\section*{Rank-two flux operator and its eigenvalues on a sinc grid}

\subsection*{Problem}

A hydrogen atom of mass $m=1.008\ \mathrm{amu}$ moves along a straight coordinate $x$ through a model gate oxide. The potential along the path is constant and is set to zero. The dividing surface is the point $x=0$, and the flux through it, counted positive towards positive $x$, is
\begin{equation}
F=\frac{i}{\hbar}\,[H,h(x)],\qquad H=\frac{p^2}{2m}+V(x),
\end{equation}
where $h$ is the unit step function. The operator is represented in the sinc functions
\begin{equation}
\varphi_j(x)=\frac{1}{\sqrt{\Delta}}\,\frac{\sin[\pi(x-x_j)/\Delta]}{\pi(x-x_j)/\Delta},\qquad x_j=j\Delta ,
\end{equation}
with spacing $\Delta=0.1$ bohr. The matrix elements are the integrals $F_{jk}=\langle\varphi_j|F|\varphi_k\rangle$, with the operator $F$ inside the integral. The temperature is $T=700\ \mathrm{K}$, and $\beta=1/(k_{\mathrm B}T)$.

\begin{enumerate}
\item[(a)] Find the nonzero eigenvalues of the bare flux matrix for the unbounded grid, and for the finite grid $j=-N,\dots,N$ with $N=40$.
\item[(b)] Find the nonzero eigenvalues of the thermal flux $e^{-\beta H/2}Fe^{-\beta H/2}$ in continuous space.
\item[(c)] Find the factor by which the unbounded sinc grid changes the result of (b), for the given spacing and for a spacing of $1$ bohr.
\end{enumerate}

\subsection*{Results}

Each of these operators has two nonzero eigenvalues, $+\lambda$ and $-\lambda$, with complex-conjugate eigenvectors. For the bare flux matrix,
\begin{equation}
\lambda_N=\frac{\hbar}{2m\Delta^2}\Bigl(2\sum_{j=1}^{N}\frac{1}{j^2}\Bigr)^{1/2},
\qquad
\lambda_\infty=\frac{\pi\hbar}{2\sqrt3\,m\Delta^2}.
\label{eq:bare}
\end{equation}
For the thermal flux, with $\rho(x,x')=\langle x|e^{-\beta H}|x'\rangle$ and subscripts for partial derivatives,
\begin{equation}
\lambda_T=\frac{\hbar}{2m}\bigl(\rho\,\rho_{xx'}-\rho_x^2\bigr)^{1/2}_{x=x'=0},
\qquad
\lambda_T=\frac{k_{\mathrm B}T}{\hbar\sqrt{8\pi}}\quad\text{for }V=0.
\label{eq:thermal}
\end{equation}
In numbers:
\begin{center}
\begin{tabular}{lr}
Quantity & Value in $\mathrm{ps^{-1}}$\\ \hline
$\lambda_\infty$, bare, unbounded grid & $2040$\\
$\lambda_N$, bare, finite grid & $2025$\\
$\lambda_T$, thermal, continuous space & $18.3$
\end{tabular}
\end{center}

\subsection*{Solution}

\paragraph{Step 1: the flux as a sum of two dyads.}
The potential commutes with $h(x)$, and $[p,h(x)]=-i\hbar\,\delta(x)$. Hence
\begin{equation}
F=\frac{i}{2m\hbar}\bigl(p\,[p,h]+[p,h]\,p\bigr)=\frac{1}{2m}\bigl(p\,\delta(x)+\delta(x)\,p\bigr).
\end{equation}
Let $|0\rangle$ denote the position state at $x=0$. Since $\delta(x)=|0\rangle\langle0|$,
\begin{equation}
F=\frac{1}{2m}\bigl(p\,|0\rangle\langle 0|+|0\rangle\langle 0|\,p\bigr).
\label{eq:dyad}
\end{equation}
The states $|0\rangle$ and $p|0\rangle$ are not normalisable. Eigenvalues are therefore computed for $G=BFB$, where $B$ is a Hermitian operator with a real kernel $B(x,y)=B(y,x)$ that turns both states into square-integrable functions. The choice of $B$ distinguishes the parts of the problem:
\begin{itemize}
\item the projector onto the sinc functions gives the bare flux matrix;
\item $B=e^{-\beta H/2}$ gives the thermal flux;
\item the product of the two gives the thermal flux on the unbounded grid.
\end{itemize}

Define the real functions
\begin{equation}
a(x)=B(x,0),\qquad b(x)=\left.\frac{\partial B(x,y)}{\partial y}\right|_{y=0}.
\end{equation}
Then $B|0\rangle=|a\rangle$. An integration by parts gives
\begin{equation}
\langle x|Bp|0\rangle=\int B(x,y)\,(-i\hbar)\,\delta'(y)\,dy=i\hbar\,b(x),
\end{equation}
so that equation (\ref{eq:dyad}) becomes
\begin{equation}
G=\frac{i\hbar}{2m}\bigl(|b\rangle\langle a|-|a\rangle\langle b|\bigr).
\label{eq:G}
\end{equation}

\paragraph{Step 2: the eigenvalues.}
Take $a$ and $b$ to be linearly independent. By equation (\ref{eq:G}), $G$ annihilates every function orthogonal to both, and it maps every function into their span. All nonzero eigenvalues thus belong to this two-dimensional space. Write $A=\langle a|a\rangle$, $C=\langle a|b\rangle$ and $D=\langle b|b\rangle$. Then
\begin{equation}
G|a\rangle=\frac{i\hbar}{2m}\bigl(A|b\rangle-C|a\rangle\bigr),\qquad
G|b\rangle=\frac{i\hbar}{2m}\bigl(C|b\rangle-D|a\rangle\bigr).
\end{equation}
A second application of $G$ returns each function multiplied by the same number:
\begin{equation}
G^2|a\rangle=\lambda^2|a\rangle,\quad G^2|b\rangle=\lambda^2|b\rangle,\qquad
\lambda=\frac{\hbar}{2m}\sqrt{AD-C^2}.
\end{equation}
The Cauchy--Schwarz inequality makes $\lambda$ positive for independent $a$ and $b$. The trace of $G$ is $(i\hbar/2m)(\langle a|b\rangle-\langle b|a\rangle)=0$, because $a$ and $b$ are real. The two eigenvalues are therefore $+\lambda$ and $-\lambda$. From $(G\mp\lambda)(G\pm\lambda)|a\rangle=0$, the eigenvectors are, up to a constant factor,
\begin{equation}
|v_\pm\rangle=\lambda|a\rangle\pm\frac{i\hbar}{2m}\bigl(A|b\rangle-C|a\rangle\bigr),
\end{equation}
and they are complex conjugates of each other.

The three overlaps follow from the kernel $K(x,x')=\langle x|B^2|x'\rangle$. Because $B(x,y)$ is real and symmetric, $A=K$, $C=K_x$ and $D=K_{xx'}$ at $x=x'=0$. Hence
\begin{equation}
\lambda=\frac{\hbar}{2m}\bigl(K\,K_{xx'}-K_x^2\bigr)^{1/2}_{x=x'=0}.
\label{eq:master}
\end{equation}
For $B=e^{-\beta H/2}$ the kernel is $K=\rho$, which proves the first formula of (\ref{eq:thermal}) for real $V$, provided that $a$ and $b$ exist as square-integrable, independent functions.

\paragraph{Step 3: part (a), the bare flux matrix.}
The sinc functions are orthonormal. In wavenumber space they are the Fourier basis $\sqrt{\Delta/2\pi}\,e^{-ikx_j}$ of the band $|k|\le\pi/\Delta$. The projector $B=\sum_j|\varphi_j\rangle\langle\varphi_j|$ satisfies $B^2=B$, so $K(x,x')=\sum_j\varphi_j(x)\varphi_j(x')$. At the surface, which is the grid point $j=0$,
\begin{equation}
\varphi_j(0)=\frac{\delta_{j0}}{\sqrt\Delta},\qquad
\varphi_j'(0)=-\frac{(-1)^j}{j\,\Delta^{3/2}}\quad(j\ne0),\qquad \varphi_0'(0)=0 .
\end{equation}
The nonzero matrix elements thus lie in one row and one column:
\begin{equation}
F_{j0}=-\frac{i\hbar}{2m\Delta^2}\,\frac{(-1)^j}{j},\qquad F_{0j}=F_{j0}^{*}\qquad(j\neq0).
\end{equation}
The sums over the finite grid are
\begin{equation}
K=\frac1\Delta,\qquad K_x=0,\qquad K_{xx'}=\frac{2}{\Delta^3}\sum_{j=1}^{N}\frac1{j^2}.
\end{equation}
Equation (\ref{eq:master}) then gives $\lambda_N$ of (\ref{eq:bare}). As $N\to\infty$ the sum tends to $\pi^2/6$, which gives $\lambda_\infty$. The potential has dropped out, so both formulas hold for any $V(x)$.

For the numbers, $\hbar/m=6.300\ \text{\AA}^2\,\mathrm{ps^{-1}}$ and $\Delta^2=0.002800\ \text{\AA}^2$. Therefore
\begin{equation}
\lambda_\infty=\frac{\pi}{2\sqrt3}\;
\frac{6.300\ \text{\AA}^2\,\mathrm{ps^{-1}}}{0.002800\ \text{\AA}^2}
=2040\ \mathrm{ps^{-1}}.
\end{equation}
The finite grid has $81$ points, and its sum is $\sum_{j=1}^{N}j^{-2}=1.6202$. Hence
\begin{equation}
\lambda_N=\lambda_\infty\Bigl(\frac{6}{\pi^2}\times 1.6202\Bigr)^{1/2}
=0.9925\,\lambda_\infty=2025\ \mathrm{ps^{-1}}.
\end{equation}
Because $\lambda_\infty$ is proportional to $\Delta^{-2}$, halving the spacing multiplies it by four. The bare eigenvalue has no finite limit as $\Delta\to0$.

\paragraph{Step 4: part (b), the thermal flux.}
For $V=0$ the Boltzmann operator is diagonal in the wavenumber $k$. With the thermal length $\kappa=\hbar\sqrt{\beta/(2m)}$,
\begin{equation}
\rho(x,x')=\frac{1}{2\pi}\int_{-\infty}^{\infty}e^{ik(x-x')-\kappa^2k^2}\,dk .
\label{eq:rho}
\end{equation}
At $x=x'=0$ the Gaussian integrals are
\begin{equation}
\rho=\frac{1}{2\sqrt\pi\,\kappa},\qquad \rho_x=0,\qquad
\rho_{xx'}=\frac{1}{4\sqrt\pi\,\kappa^3}.
\end{equation}
The first derivative vanishes because its integrand is odd. Equation (\ref{eq:master}) and $\kappa^2=\beta\hbar^2/(2m)$ give
\begin{equation}
\lambda_T=\frac{\hbar}{2m}\,\frac{1}{\sqrt{8\pi}\,\kappa^2}=\frac{k_{\mathrm B}T}{\hbar\sqrt{8\pi}} .
\end{equation}
The mass cancels. With $k_{\mathrm B}T=60.32\ \mathrm{meV}$ and $\hbar=0.6582\ \mathrm{meV\,ps}$,
\begin{equation}
\lambda_T=\frac{60.32\ \mathrm{meV}}{0.6582\ \mathrm{meV\,ps}\times\sqrt{8\pi}}
=18.3\ \mathrm{ps^{-1}}.
\end{equation}
The bare eigenvalue $\lambda_\infty$ is $112$ times as large.

\paragraph{Step 5: part (c), the thermal flux on the grid.}
The projector onto the unbounded grid keeps the band $|k|\le\pi/\Delta$ and commutes with $p^2$. The product $B$ of this projector and $e^{-\beta H/2}$ is therefore Hermitian. Its kernel is real, because the retained factor is even in $k$. The kernel of $B^2$ is the integral (\ref{eq:rho}) with limits $\pm\pi/\Delta$. Put $q=\kappa k$ and $w=\pi\kappa/\Delta$. The two integrals that enter are
\begin{equation}
\int_{-w}^{w}e^{-q^2}dq=\sqrt\pi\,\operatorname{erf}w,\qquad
\int_{-w}^{w}q^2e^{-q^2}dq=\frac{\sqrt\pi}{2}\,(\operatorname{erf}w-\varepsilon),\qquad
\varepsilon=\frac{2w}{\sqrt\pi}\,e^{-w^2}.
\end{equation}
The grid eigenvalue is consequently $r\lambda_T$, with
\begin{equation}
r=\sqrt{\operatorname{erf}w\,(\operatorname{erf}w-\varepsilon)} .
\label{eq:r}
\end{equation}
Since $0<\operatorname{erf}w-\varepsilon<\operatorname{erf}w<1$, the factor obeys $\operatorname{erf}w-\varepsilon<r<1$. This bounds the grid error:
\begin{equation}
0<1-r<\operatorname{erfc}w+\varepsilon .
\end{equation}

The thermal length is $\kappa=0.1854\ \text{\AA}$. For $\Delta=0.1$ bohr $=0.05292\ \text{\AA}$,
\begin{equation}
w=\frac{\pi\times 0.1854\ \text{\AA}}{0.05292\ \text{\AA}}=11.01,
\qquad 1-r<3.0 \times 10^{-52}.
\end{equation}
For a spacing of $1$ bohr, $w=1.101$ and equation (\ref{eq:r}) gives
\begin{equation}
r=0.671,\qquad r\lambda_T=12.3\ \mathrm{ps^{-1}}.
\end{equation}

Equation (\ref{eq:r}) also joins the two results. For $w\to0$, which is the limit $T\to\infty$ at fixed spacing, expansion in $w$ gives $r\to w^2\sqrt{8/(3\pi)}$. Then
\begin{equation}
r\lambda_T\to\frac{\hbar}{2m}\,\frac{1}{\sqrt{8\pi}\,\kappa^2}\,\frac{\pi^2\kappa^2}{\Delta^2}\sqrt{\frac{8}{3\pi}}
=\frac{\pi\hbar}{2\sqrt3\,m\Delta^2}=\lambda_\infty .
\end{equation}
For $\Delta\to0$ at fixed temperature, $w\to\infty$ and $r\to1$, so the thermal eigenvalue converges to $\lambda_T$ while the bare eigenvalue grows without bound.

The thermal eigenvalue on the grid is level at fine spacing and bends down towards the bare eigenvalue at coarse spacing. The figure shows $r\lambda_T$ and $\lambda_\infty$ against $\Delta$ for the unbounded grid with $V=0$, at $T=700\ \mathrm{K}$ and $m=1.008\ \mathrm{amu}$, with $\lambda_T$ as a horizontal line. The two limiting forms, $\lambda_T$ and $\lambda_\infty$, cross at $\Delta=1.06$ bohr.

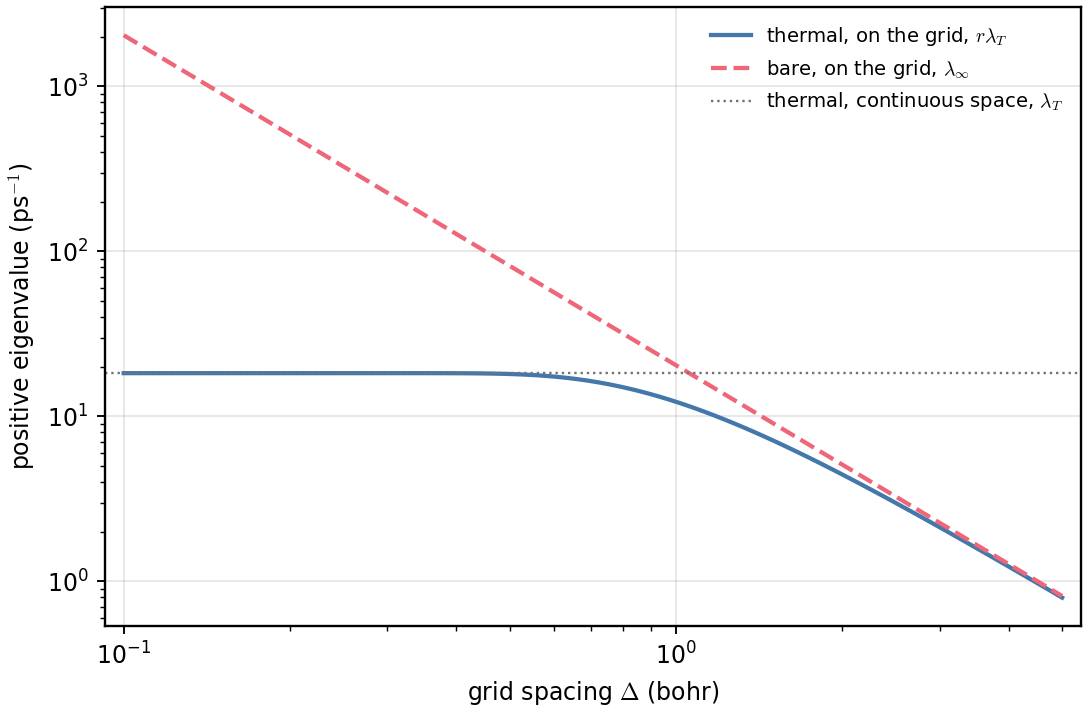

